\section*{Reading a single-electron transistor from its current noise}

\textbf{Student.} I am to find the electron temperature $T$ and the resistances $R_S$ and $R_D$ of the source and drain junctions of an aluminium single-electron transistor. The data, at two bias voltages, are made up for the exercise and rounded:

\begin{center}
\begin{tabular}{cccc}
$i$ & $V_i$ (mV) & $I_i$ (pA) & $F_i$ \\ \hline
1 & 0.020 & $4.2 \pm 0.1$ & $1.17 \pm 0.02$ \\
2 & 0.200 & $41.7 \pm 0.4$ & $0.62 \pm 0.01$
\end{tabular}
\end{center}

With $N_t$ the net number of electrons entering the drain in a time $t$, and $e>0$, the current is $I=ej$ with $j=\langle N_t\rangle/t$. The Fano factor $F$ is the long-time limit of $\mathrm{Var}(N_t)/\langle N_t\rangle$. The errors are independent standard deviations, written $s_X$ for a quantity $X$, and the voltages count as free of error. How can these numbers say anything about temperature before I know the tunnelling rates?

\textbf{Lecturer.} Through an inequality. Take a Markov jump process with constant rates on a finite, connected set of states, in its stationary distribution $p$. A channel $\nu$ leaves the state $x(\nu)$ at the rate $k_\nu>0$ and has a reverse $\bar\nu$. Different junctions count as different channels. Assume local detailed balance: $k_BT\ln(k_\nu/k_{\bar\nu})$ is the heat that the jump releases into the reservoirs. With the fluxes $\phi_\nu=k_\nu p_{x(\nu)}$, the total jump rate and the entropy production rate are
\begin{equation}
A=\sum_\nu\phi_\nu ,\qquad
\sigma=k_B\sum_{\mathrm{pairs}}(\phi_\nu-\phi_{\bar\nu})\ln\frac{\phi_\nu}{\phi_{\bar\nu}} ,
\end{equation}
where each pair $\nu,\bar\nu$ is counted once. The terms in $\ln p$ cancel because the net flux into each state vanishes, so $T\sigma$ is the heat released per unit time. An integrated current is $J_t=\sum_\nu d_\nu n_\nu$, where $n_\nu$ counts the jumps through $\nu$ up to time $t$ and the constant weights obey $d_{\bar\nu}=-d_\nu$. If its mean is nonzero, then for every $t>0$
\begin{equation}\label{eq:bounds}
\frac{\mathrm{Var}(J_t)}{\langle J_t\rangle^2}\ge
\max\left[\frac{2k_B}{\sigma t},\ \frac{1}{At}\right].
\end{equation}
The first entry is the thermodynamic uncertainty bound and the second the kinetic one.

\textbf{Student.} The right side is built from mean fluxes. Why should means restrict a variance?

\textbf{Lecturer.} Because a variance limits how fast a mean can respond to a change of the rates. Compare the process with one that has the rates $k_\nu^\theta=k_\nu(1+\theta z_\nu)$, for small $\theta$ and numbers $z_\nu$ still to be chosen, and start both from $p$. A path that begins in $x_0$ and spends a total time $t_x$ in each state $x$ has the probability density
\begin{equation}
P_\theta=p_{x_0}\prod_\nu\left(k_\nu^\theta\right)^{n_\nu}\exp\left(-k_\nu^\theta\,t_{x(\nu)}\right).
\end{equation}
Define $\Lambda=\partial_\theta\ln P_\theta$, with all derivatives taken at $\theta=0$. The sum of $P_\theta$ over paths is one. Differentiating that statement once gives $\langle\Lambda\rangle=0$, and differentiating it twice gives the Fisher information
\begin{equation}
\langle\Lambda^2\rangle=-\langle\partial_\theta^2\ln P_\theta\rangle
=\sum_\nu z_\nu^2\langle n_\nu\rangle=t\sum_\nu z_\nu^2\phi_\nu .
\end{equation}
The response $\partial_\theta\langle J_t\rangle_\theta=\langle J_t\Lambda\rangle$ is the covariance of $J_t$ and $\Lambda$. The Cauchy--Schwarz inequality therefore yields the Cram\'er--Rao bound
\begin{equation}\label{eq:cr}
\left(\partial_\theta\langle J_t\rangle_\theta\right)^2\le
\mathrm{Var}(J_t)\;t\sum_\nu z_\nu^2\phi_\nu .
\end{equation}

\textbf{Student.} But the altered process will relax away from $p$, and the left side will contain a transient that I cannot compute.

\textbf{Lecturer.} Choose $z_\nu$ so that every net flux is multiplied by $1+\theta$. The net flux into each state then stays zero, $p$ stays stationary, and $\partial_\theta\langle J_t\rangle_\theta=\langle J_t\rangle$. One such choice is $z_\nu=1$. The sum in \eqref{eq:cr} becomes $A$, which proves the kinetic bound. Another is
\begin{equation}
z_\nu=\frac{\phi_\nu-\phi_{\bar\nu}}{\phi_\nu+\phi_{\bar\nu}}=\tanh w_\nu ,\qquad
w_\nu=\frac12\ln\frac{\phi_\nu}{\phi_{\bar\nu}} ,
\end{equation}
for which $z_\nu\phi_\nu-z_{\bar\nu}\phi_{\bar\nu}=\phi_\nu-\phi_{\bar\nu}$, as required. Since $w_\nu$ has the sign of the net flux and $|\tanh w|\le|w|$,
\begin{equation}
\sum_\nu z_\nu^2\phi_\nu=\sum_{\mathrm{pairs}}(\phi_\nu-\phi_{\bar\nu})\tanh w_\nu\le\frac{\sigma}{2k_B}.
\end{equation}
Inserting this in \eqref{eq:cr} proves the thermodynamic bound.

\textbf{Student.} My table lists neither $\sigma$ nor $A$.

\textbf{Lecturer.} Treat the transistor as such a process among the charge states of its island. Assume that island and leads are normal conductors at the common temperature $T$, and that the chemical potential of the source exceeds that of the drain by $eV>0$. The mean energy of the island is constant, so the heat released per unit time is $IV$ and $\sigma=IV/T$. Put $J_t=N_t$ in \eqref{eq:bounds}, multiply by $jt$ and let $t\to\infty$:
\begin{equation}\label{eq:fano}
F\ge\max\left[\frac{2k_BT}{eV},\ \frac{j}{A}\right].
\end{equation}
Solved for the unknowns, this says
\begin{equation}
T\le T_{\max}=\frac{eVF}{2k_B},\qquad A\ge A_{\min}=\frac{I}{eF}.
\end{equation}
To first order, $T_{\max}$ has the relative error $s_F/F$, and $A_{\min}$ has the relative errors of $I$ and $F$ added in quadrature. The first row gives $T_{\max}=(135.8\pm 2.3)$~mK, and the second the weaker limit 719 mK. At the second bias $A_{\min}=(0.420\pm 0.008)$~ns$^{-1}$. We have used neither the form of the rates nor the number of charge states.

\textbf{Student.} Then I shall report the lower of the two limits as the temperature.

\textbf{Lecturer.} That would assume equality in \eqref{eq:fano}. To find the gap we need a model. Assume sequential tunnelling between two charge states, 0 and 1, with all others excluded. For constant densities of states and tunnelling amplitudes, the golden rule gives the rate of a jump through junction $r=S,D$ that releases the energy $\epsilon$:
\begin{equation}
\Gamma_r(\epsilon)=\frac{1}{e^2R_r}\int_{-\infty}^{\infty}f(E)\,[1-f(E+\epsilon)]\,dE
=\frac{\epsilon}{e^2R_r\,[1-\exp(-\epsilon/k_BT)]},
\end{equation}
with $f(E)=1/[1+\exp(E/k_BT)]$. The ratio $\Gamma_r(\epsilon)/\Gamma_r(-\epsilon)=\exp(\epsilon/k_BT)$ is local detailed balance. Take $T$, $R_S$ and $R_D$ to be the same at both biases. Let the gate be set at each bias so that the energy for adding the electron lies midway between the chemical potentials of the leads. Each forward jump then releases $eV/2$. Write $a$ for the rate from source to island, $b$ for that from island to drain, and bars for the reverses:
\begin{equation}\label{eq:rates}
a,\bar a=\frac{V(\coth u\pm1)}{4eR_S},\qquad
b,\bar b=\frac{V(\coth u\pm1)}{4eR_D},\qquad
u=\frac{eV}{4k_BT}.
\end{equation}
The upper signs belong to $a$ and $b$.

\textbf{Student.} The rate equation gives me the current. Where does the variance come from?

\textbf{Lecturer.} Weight each jump into the drain by $\exp\chi$ and each reverse jump by $\exp(-\chi)$. The generator acting on the column $(p_0,p_1)$ becomes
\begin{equation}
W(\chi)=\begin{pmatrix}-(a+\bar b)&\bar a+b\exp\chi\\ a+\bar b\exp(-\chi)&-(\bar a+b)\end{pmatrix},
\end{equation}
and $t^{-1}\ln\langle\exp(\chi N_t)\rangle$ tends to its largest eigenvalue $\lambda(\chi)$. With $K=a+\bar a+b+\bar b$, the characteristic equation is
\begin{equation}
\lambda^2+K\lambda=ab\,[\exp\chi-1]+\bar a\bar b\,[\exp(-\chi)-1].
\end{equation}
Differentiate at $\chi=0$, where $\lambda=0$, $\lambda'=j$ and $\lambda''=jF$:
\begin{equation}
j=\frac{ab-\bar a\bar b}{K},\qquad jF=\frac{ab+\bar a\bar b-2j^2}{K}.
\end{equation}
The stationary probabilities are $p_0=(\bar a+b)/K$ and $p_1=(a+\bar b)/K$, so $A=2(a+\bar b)(\bar a+b)/K$. Introduce the total resistance $R=R_S+R_D$ and the asymmetry $q=(R_S-R_D)^2/R^2$, with $0\le q<1$. The rates \eqref{eq:rates} then give
\begin{equation}\label{eq:model}
I=\frac{V}{2R},\qquad
F=\frac{\coth u+q\tanh u}{2},\qquad
\frac{j}{A}=\frac{(1-q)\tanh u}{2(1-q\tanh^2u)} .
\end{equation}

\textbf{Student.} So the current fixes $R$ and tells me nothing else. The second row, whose current has the smaller relative error, gives $R=2.398$~M$\Omega$. That predicts 4.17 pA for the first row, within its error. But $F$ mixes temperature with asymmetry.

\textbf{Lecturer.} You have two values of it. Write $c_i=\coth u_i$, with $u_2=(V_2/V_1)\,u_1$, and solve each for $q$:
\begin{equation}\label{eq:invert}
q=(2F_1-c_1)\,c_1=(2F_2-c_2)\,c_2 .
\end{equation}
The second equality is one equation for $u_1$. It has the root $u_1=0.482$, so that $u_2=4.82$, $T=eV_1/(4k_Bu_1)=120.4$~mK and $q=0.240$. The larger and the smaller resistance follow from
\begin{equation}\label{eq:res}
R_\pm=\tfrac12R\left(1\pm\sqrt q\right).
\end{equation}
Exchanging $R_S$ and $R_D$ leaves \eqref{eq:model} unchanged, so these data cannot tell which of the two belongs to the source.

\textbf{Student.} You found one root. A hotter device with a different asymmetry might fit just as well.

\textbf{Lecturer.} Look at the sensitivities of the model's Fano factor,
\begin{equation}
\alpha=\frac{\partial F}{\partial\ln T}=\frac{u\,(1-q\tanh^2u)}{2\sinh^2u},\qquad
\beta=\frac{\partial F}{\partial q}=\frac{\tanh u}{2}.
\end{equation}
Their ratio is
\begin{equation}
\frac{\alpha}{\beta}=\frac{u}{\sinh u}\cdot\frac{\coth u}{\sinh u}\cdot\left(1-q\tanh^2u\right).
\end{equation}
All three factors are positive, the first two fall with $u$, and the third does not rise. Since $u_1<u_2$, the determinant $D=\alpha_1\beta_2-\alpha_2\beta_1$ is positive for every admissible $T$ and $q$.

Now follow the curve $q=(2F_2-c_2)c_2$ on which the second Fano factor is fitted. Because $F_2<1<c_2$, this $q$ falls as $c_2$ rises, that is, as $T$ rises. The temperatures with $0\le q<1$ thus form a single interval. Along it $dq/d\ln T=-\alpha_2/\beta_2$, and the predicted $F_1$ has the slope $D/\beta_2>0$ with respect to $\ln T$. It can meet the measured value at most once, so the solution is unique.

\textbf{Student.} A unique solution can still be useless if the last digit of $F$ moves it far.

\textbf{Lecturer.} The same determinant settles that. To first order $dF_i=\alpha_i\,d\ln T+\beta_i\,dq$, and inverting the two equations gives
\begin{equation}\label{eq:lin}
d\ln T=\frac{\beta_2\,dF_1-\beta_1\,dF_2}{D},\qquad
dq=\frac{\alpha_1\,dF_2-\alpha_2\,dF_1}{D}.
\end{equation}
At our solution $D=0.457$, and
\begin{equation}
\begin{aligned}
d\ln T&=1.09\,dF_1-0.49\,dF_2 ,\\
dq&=2.00\,dF_2-0.0010\,dF_1 .
\end{aligned}
\end{equation}
The high-bias noise thus controls the asymmetry, while the temperature responds more strongly to the low-bias noise. Independent errors add in quadrature:
\begin{equation}
\frac{s_T}{T}=\frac{\sqrt{\beta_2^2s_{F_1}^2+\beta_1^2s_{F_2}^2}}{D},\qquad
s_q=\frac{\sqrt{\alpha_2^2s_{F_1}^2+\alpha_1^2s_{F_2}^2}}{D}.
\end{equation}
If the two biases approach each other, $D$ tends to zero and both errors diverge. For our data
\begin{equation}
T=(120.4\pm 2.7)\ \mathrm{mK},\qquad q=0.240\pm 0.020.
\end{equation}
The total resistance has $s_R=R\,s_{I_2}/I_2=0.023$~M$\Omega$. It comes from a current and $q$ from the Fano factors, so their errors are independent, and \eqref{eq:res} gives
\begin{equation}\label{eq:sres}
s_{R_\pm}^2=\frac{(1\pm\sqrt q)^2}{4}\,s_R^2+\frac{R^2}{16q}\,s_q^2 .
\end{equation}
Hence $R_+=(1.786\pm 0.030)$~M$\Omega$ and $R_-=(0.612\pm 0.025)$~M$\Omega$.

\textbf{Student.} Equation \eqref{eq:sres} diverges for equal junctions. A symmetric device cannot have infinitely uncertain resistances when their sum is known.

\textbf{Lecturer.} That equation linearises $\sqrt q$, on the premise $s_q\ll q$; here $s_q/q=0.083$. At $q=0$ use \eqref{eq:res} itself: raising $q$ to $s_q$ shifts each resistance by $R\sqrt{s_q}/2$, which is finite.

\textbf{Student.} Then how wrong would my temperature have been?

\textbf{Lecturer.} By \eqref{eq:model},
\begin{equation}
\frac{T_{\max}}{T}=2uF=u\coth u+qu\tanh u .
\end{equation}
This exceeds one for $u>0$ and tends to one as $u\to0$. At the first bias it is 1.13. You would have been too high by 15.4 mK, against a standard error of 2.7 mK, and that excess would remain with error-free data.

\textbf{Student.} And the kinetic bound? It played no part in the fit.

\textbf{Lecturer.} It limits the total traffic, including the jumps that cancel in the net current, and the fitted model now lets us evaluate that traffic. In \eqref{eq:model} we have $F>1/2$ and $j/A<1/2$, so the model obeys the bound at every bias. With the inferred parameters the two entries of \eqref{eq:fano} and the jump rates are:

\begin{center}
\begin{tabular}{cccccc}
$i$ & $F_i$ & $2k_BT/(eV_i)$ & $j/A$ & $A_{\min}$ (ns$^{-1}$) & $A$ (ns$^{-1}$) \\ \hline
1 & 1.17 & 1.04 & 0.179 & 0.0224 & 0.146 \\
2 & 0.62 & 0.104 & 0.500 & 0.420 & 0.521
\end{tabular}
\end{center}

The thermodynamic bound is the stronger at the first bias and the kinetic bound at the second. As $u$ grows, the thermodynamic entry $1/(2u)$ falls from infinity to zero while $j/A$ rises from zero to $1/2$, so they cross once, for our parameters at $V=0.053$~mV. As $u\to\infty$, the ratio $A/A_{\min}=FA/j$ tends to $1+q$. In this model, then, $T_{\max}$ approaches the temperature at low bias for any pair of junctions, and $A_{\min}$ approaches the total jump rate at high bias if the junctions are equal.

The bias $V$ is varied in the figure, which shows the model's Fano factor, your two data points and the two entries of \eqref{eq:fano}, with $T=120.4$~mK and $q=0.240$ held fixed and the gate set as before at each bias. At low bias $F$ closes in on the thermodynamic bound. At high bias it levels off at $(1+q)/2$, while the kinetic bound tends to $1/2$, so the gap that remains there measures the asymmetry of the junctions.

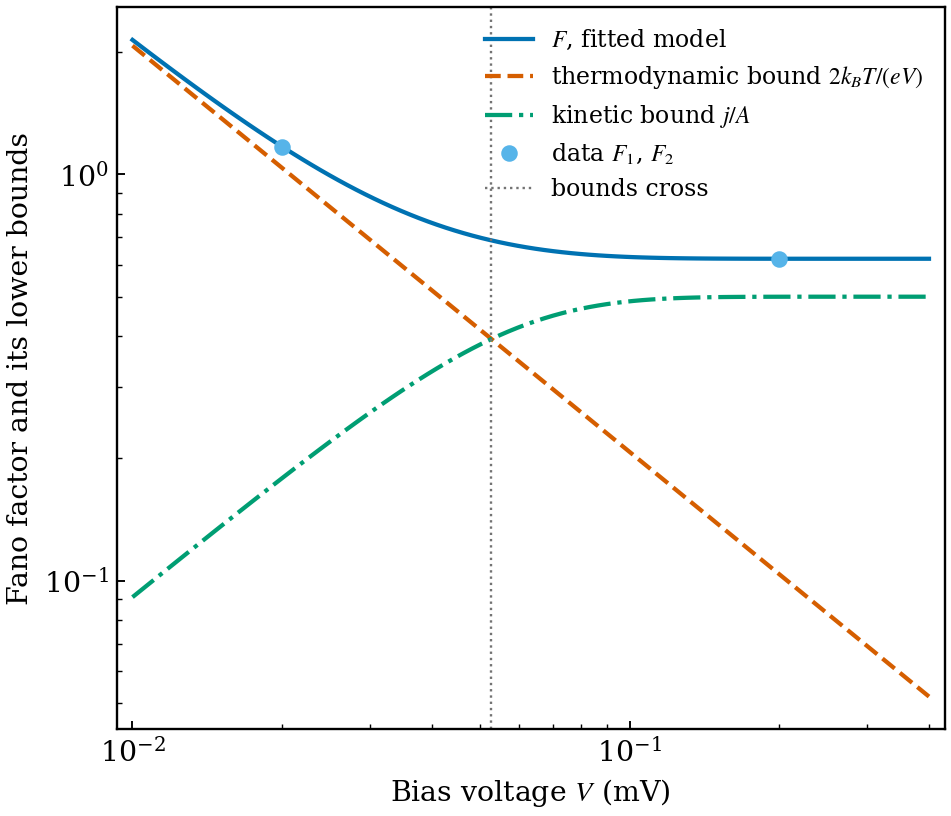

